Appendix A. The infinite wall in the quantum-size work function

A.1 Result and conventions

Free electrons of mass m fill a flat film, 0 < z < L. A uniform positive background of density n fills the same slab, so neutrality requires nL electrons per unit area. The temperature is zero, each orbital state holds two spins, and energies are measured from the bottom of the well. Outside the film the potential is V₀, which is held fixed as L changes. The work function is the energy needed to take an electron from the Fermi level to the outside:

W = V₀ − E_F.   (A1)

If the wavefunctions vanish at z = 0 and z = L, motion across the film gives subbands with bottoms

ε_j = π²ħ²j²/(2mL²), j = 1, 2, 3, …   (A2)

Motion along the film adds a two-dimensional kinetic energy, whose density of states per unit area is m/(πħ²) in each subband. With M subbands occupied, counting electrons gives

nL = [m/(πħ²)] Σ_{j=1..M} (E_F − ε_j).   (A3)

The sum of j² from 1 to M is M(M+1)(2M+1)/6. Solving (A3) for the Fermi energy then yields

E_F = πħ²nL/(mM) + π²ħ²(M+1)(2M+1)/(12mL²).   (A4)

The first term is the mean filling height above the subband bottoms, and the second is the mean of the bottoms themselves. The second term is called S below.

The integer M follows from a minimum rule. Let f_M be the right-hand side of (A4) for an arbitrary integer M, at a given L. Equation (A3) implies

f_{M+1} − f_M = (ε_{M+1} − f_M)/(M+1).   (A5)

Adding a subband lowers f as long as its bottom lies below f_M. Once ε_{M+1} exceeds f_M, equation (A5) also gives f_{M+1} < ε_{M+1} < ε_{M+2}, so every further subband raises f. Hence E_F is the smallest of the f_M. As a function of L it is the lower envelope of smooth curves, and it has a kink wherever two neighbouring curves cross. By (A5) the crossing occurs at E_F = ε_{M+1}, where subband M+1 opens. The slope of E_F drops there, so the slope of W jumps upward: the work function has a downward-pointing cusp.

Putting E_F = ε_{M+1} into (A3) gives the thickness L₀ at which the cusp lies:

L₀³ = πM(M+1)(4M+5)/(12n).   (A6)

With the bulk Fermi wavenumber k_F = (3π²n)^(1/3), this is L₀ = (π/k_F)[M(M+1)(M+5/4)]^(1/3). For large M the cube root tends to M + 3/4, so the spacing of the cusps tends to π/k_F, half a Fermi wavelength.

A.2 Where the assumption enters

The assumption examined here is that the walls are infinitely high. It enters at one step, the boundary condition that leads to (A2). The counting in (A3) and the rule (A5) need no particular form of the subband bottoms, apart from their increasing order.

The assumption conflicts with (A1). There the barrier has the finite height V₀, since an infinite barrier would give an infinite work function. The same barrier is thus finite when the electron is removed and infinite when its levels are calculated. Consistency requires the levels of a well of depth V₀.

The number of electrons per unit area stays nL when the walls are lowered. The electron density then extends beyond the background, but the background keeps its width L and neutrality of the whole film fixes the count. In the first term of (A4), L therefore remains the background width. The change is confined to the subband bottoms and, through them, to the integer M.

A.3 The first correction

Consider a bound state with wavenumber k inside the film. Let

λ = ħ/√(2mV₀)   (A7)

be the decay length of a state at the bottom of the well. Outside the film, the state decays with the constant κ = √(1/λ² − k²). Inside, write the wavefunction as sin(kz + φ), with φ between 0 and π/2. Continuity of the wavefunction and of its derivative at z = 0 requires

k cot φ = κ,

which is equivalent to sin φ = λk. The well is symmetric, so the same phase φ appears when the wavefunction is written from the other wall, as ± sin[k(L − z) + φ]. The two forms agree throughout the film if their phases add up to a multiple of π:

k_j L + 2 arcsin(λk_j) = jπ.   (A8)

For λ → 0 this returns k_j = jπ/L and hence (A2). For finite λ, the series arcsin u = u + u³/6 + … turns (A8) into

k_j(L + 2λ) = jπ − λ³k_j³/3 − …   (A9)

There is no term of order λ² on the right. Through second order in λ, the finite wall acts as an infinite wall displaced outward by λ on each side:

ε_j = π²ħ²j²/[2m(L + 2λ)²].   (A10)

The count (A3) with these bottoms gives the corrected Fermi energy

E_F = πħ²nL/(mM) + π²ħ²(M+1)(2M+1)/[12m(L + 2λ)²].   (A11)

The two widths in (A11) differ because they have different origins. The first comes from the number of electrons and the second from their standing waves. Replacing L by L + 2λ in both places would add 2λn electrons per unit area and violate neutrality.

As long as the occupied set is unchanged, expansion of (A11) to first order in λ gives

δE_F = −(4λ/L) S, δW = +(4λ/L) S.   (A12)

Lower walls let the standing waves spread out, which reduces their kinetic energy. The Fermi level sinks and the work function rises. If the change of the bottoms opens another subband, M must be found again from the minimum rule, and (A11) is then used with the new M.

The sign of what remains after this correction also follows. For u > 0, arcsin u exceeds u, so (A8) gives k_j(L + 2λ) < jπ. Each level of the finite well lies below its value in (A10), which in turn lies below its value in (A2). A level of (A10) that lies below V₀ satisfies jπ < L/λ + 2. This is less than L/λ + π, so the corresponding bound state of (A8) exists. Each f_M rises with every bottom it contains, and the smallest f_M inherits the ordering. For Fermi energies below V₀, the corrected work function therefore lies between the infinite-wall value and the value for the finite well.

A.4 What happens to the offset and to the cusps

The correction acts differently on the smooth part of E_F(L) and on its cusps. The two parts separate in a thick film.

Let E_b = ħ²k_F²/(2m) be the bulk Fermi energy. Treat M for a moment as a continuous variable in (A11). To leading order in 1/L the minimum lies at M = k_F L/π, and the second derivative of f with respect to M is there 2π²(ħ²/2m)/L², or twice ε₁. A bounded displacement of M from this value therefore changes f at order 1/L². At order 1/L the Fermi energy follows from inserting M = k_F L/π:

E_F = E_b [1 + π/(2k_F L) − 4λ/(3L)].   (A13)

The second term in the bracket is the offset due to infinite walls. It is positive because the wavefunctions are forced to vanish at the edges of the background. The third term is the correction for the finite wall. Its size relative to the offset is

8k_Fλ/(3π) = [8/(3π)] √(E_b/V₀),   (A14)

which does not depend on L. A thicker film reduces both terms in the same proportion, so growing the film does not make the correction small compared with the offset it corrects.

The cusps appear at the next order. Near its minimum, f exceeds the minimum value by ε₁(ΔM)², where ΔM is the distance of the integer M from the continuous minimum. At a subband opening two neighbouring integers give the same f, so ΔM = 1/2. The height of a cusp above the smooth lower envelope is therefore, to leading order,

h = ε₁/4 = π²ħ²/(8mL²).   (A15)

It falls as 1/L², while the correction in (A13) falls as 1/L. With growing thickness the correction exceeds the cusp height by an increasing factor.

The positions of the cusps follow from the corrected bottoms. Setting E_F = ε_{M+1} in the count gives, in place of (A6),

L(L + 2λ)² = L₀³.   (A16)

To first order in λ, write L = L₀ + δ. The left-hand side changes by 3L₀²δ + 4λL₀², which must vanish:

δ = −4λ/3.   (A17)

Every cusp moves to smaller thickness by the same amount, whatever the value of M. The spacing of the cusps is unchanged at this order. The half-wavelength rule thus survives the first correction, while the thickness at which a given subband opens does not.

A.5 Size for films of 2 to 15 monolayers

The numbers below describe a free-electron model of an Ag(100) film. The model has an assumed layer spacing d = 0.2 nm and an assumed electron density n = 6 × 10²² cm⁻³. The thickness of N monolayers is L = Nd. The work function of the thick film is set to the compiled value for Ag(100), 4.36 eV (Patra 2017). Since the results rest on the assumed parameters, they belong to the model film.

The density gives k_F = 12.1 nm⁻¹ and E_b = 5.59 eV. By (A13), E_F tends to E_b in a thick film, so the barrier is V₀ = E_b + 4.36 eV = 9.95 eV. Equation (A7) then gives λ = 0.0619 nm. The two walls together widen the standing waves by 0.124 nm, which is 0.619 layer spacings.

Table A1 compares three calculations with the same n, d and V₀. "Infinite" uses (A4), "corrected" uses (A11), and "finite" uses the numerical roots of (A8) in the count (A3). The number of occupied subbands is M₀ for infinite walls and M₁ in both other calculations. All work functions are in eV.

Table A1. Work function of the model film

N | M₀ | M₁ | W infinite | W corrected | W finite | correction
2 | 1 | 2 | 1.85 | 3.65 | 3.80 | 1.80
3 | 2 | 2 | 3.03 | 3.85 | 3.87 | 0.82
5 | 4 | 4 | 3.54 | 4.12 | 4.16 | 0.59
10 | 7 | 8 | 3.96 | 4.23 | 4.25 | 0.27
15 | 11 | 12 | 4.11 | 4.27 | 4.28 | 0.16

The correction falls from 1.80 eV at 2 monolayers to 0.16 eV at 15. In all five films it accounts for more than nine tenths of the difference between infinite and finite walls. The remainder comes from the terms of order λ³ and higher in (A9).

The film of 5 monolayers keeps its four subbands and shows how far the linear form (A12) carries. That form gives a rise of 0.70 eV, against 0.59 eV from (A11). The difference arises because the expansion of (L + 2λ)⁻² has the relative terms −4λ/L + 12λ²/L² − …, and the second term opposes the first. The displaced-wall form (A11) retains these powers of λ/L.

At 15 monolayers the cusp height from (A15) is 0.0104 eV. The correction is more than ten times as large. The ratio (A14) equals 0.636 in this model, which is the fraction of the infinite-wall offset that the first correction removes at order 1/L.

Table A2 lists the thicknesses at which the second to fifth subbands open, from (A6) and from (A16).

Table A2. Cusp positions of the model film, in nm

subband opened | infinite wall | corrected | shift
2 | 0.428 | 0.350 | −0.0783
3 | 0.698 | 0.618 | −0.0800
4 | 0.962 | 0.881 | −0.0807
5 | 1.22 | 1.14 | −0.0811

The first-order shift (A17) is −0.0825 nm. Half the bulk Fermi wavelength is 0.259 nm, so the cusp pattern moves by a fraction 0.318 of its period. Between the fourth and fifth subbands, the spacing is 0.262 nm with infinite walls and 0.261 nm after the correction.

A film grown in whole monolayers samples this pattern at the points Nd. A displacement of the pattern can therefore move a sampled thickness from one side of a cusp to the other. This happens at 2 monolayers: the thickness 0.400 nm lies below the opening of the second subband for infinite walls and above it after the correction. It is the reason why M changes from 1 to 2 in the first row of Table A1.

The plot below shows the work function of the model film against its thickness for infinite and corrected walls, with n = 6 × 10²² cm⁻³ and V₀ = 9.95 eV held fixed; the points are the finite-well values at 2, 3 and 5 monolayers. The corrected curve lies higher, close to the points, and its cusps are displaced to smaller thickness. The vertical line at 2 monolayers falls between the corrected and the infinite-wall opening of the second subband.

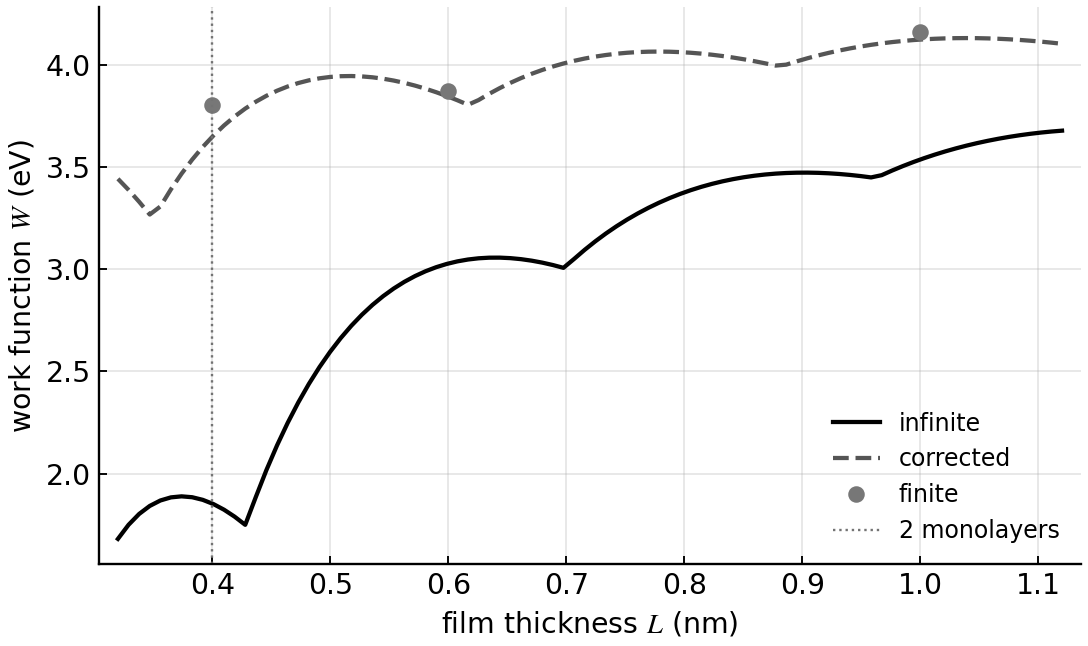

For the model film, the infinite-wall formula thus gives the cusp spacing through first order in λ. The absolute work function and the assignment of cusps to layer numbers require the displaced walls of (A11) and (A16). These conclusions hold under the remaining premises: free electrons, zero temperature, flat walls at the edges of the background, and a barrier height independent of thickness.